How strongly do the two faces of a thin crystal slab feel each other? A calculation on an infinite crystal, which has no faces, can answer this for a model insulator: a cubic lattice of alternating cations and anions, with independent electrons and surface layers identical to those inside. The black circles show the error in the bulk energy per layer, $e_n$, when only $n$ wavevectors $k_z$ are sampled; $e_s$ is the converged value. The grey squares come from slabs of $N$ layers. There $r_N$ is the energy left after subtracting $N e_s$ and the fixed cost of two well-separated faces.

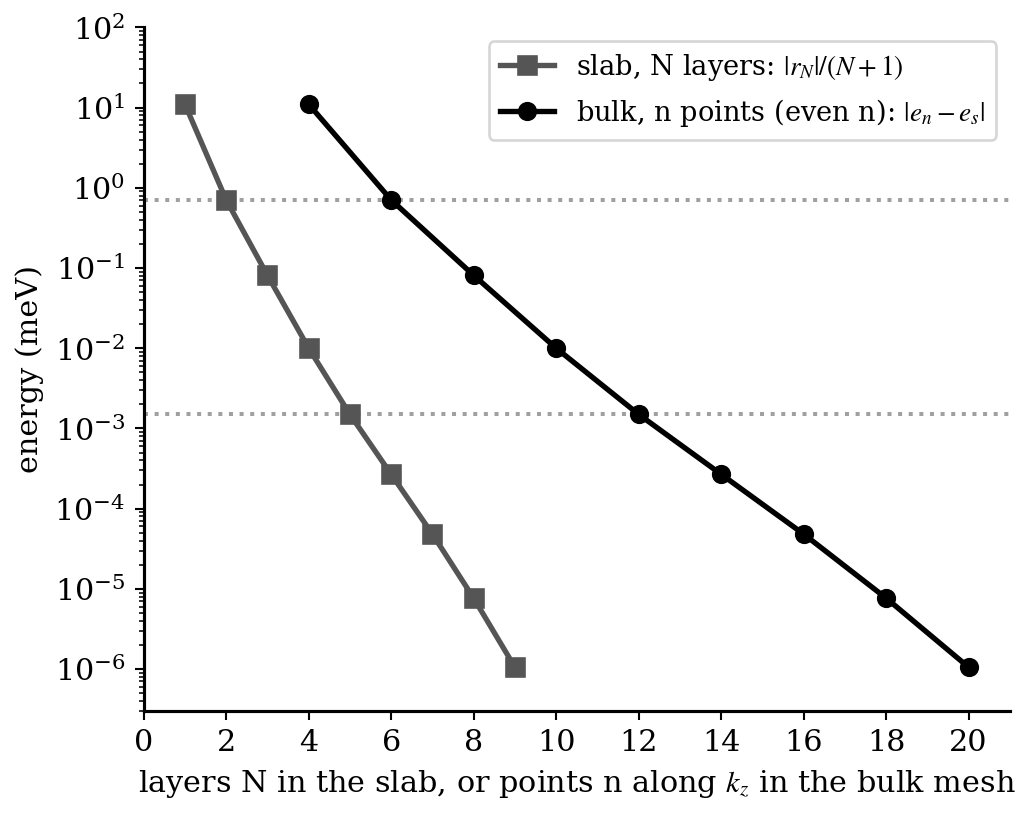

Start at the black circle on the upper dotted line. Its height is $0.7 \pm 0.1$ meV. Follow the line left to the grey square and read its $N$ on the axis below. Since the squares show $|r_N|/(N+1)$, the interaction between the faces is

$$|r_N| = 3 \times (0.7 \pm 0.1) = 2.1 \pm 0.3\ \text{meV}.$$

The two faces of the surface cell together cover 0.25 nm², so this shifts the surface energy by $8.4 \pm 1.2$ meV/nm², or $1.3 \pm 0.2$ mJ/m².

The heights match because electrons in the slab form standing waves with $k = \pi j/(N+1)$, $j = 1,\dots,N$. Together with their mirror images, $0$ and $\pi$, these make a bulk mesh of $n = 2(N+1)$ points. The lower dotted line joins another such pair.

The same sum gives the sign, which the plotted magnitudes hide: $r_N = (N+1)(e_n - e_s)$. Now use the unconverged bulk energy on the upper line as the reference for the slab on that line. Subtracting it once per layer removes two of the three units of error, leaving 0.7 meV, or $0.45 \pm 0.06$ mJ/m². For this thin slab, the matching coarse mesh gives a better surface energy than a fully converged bulk reference does.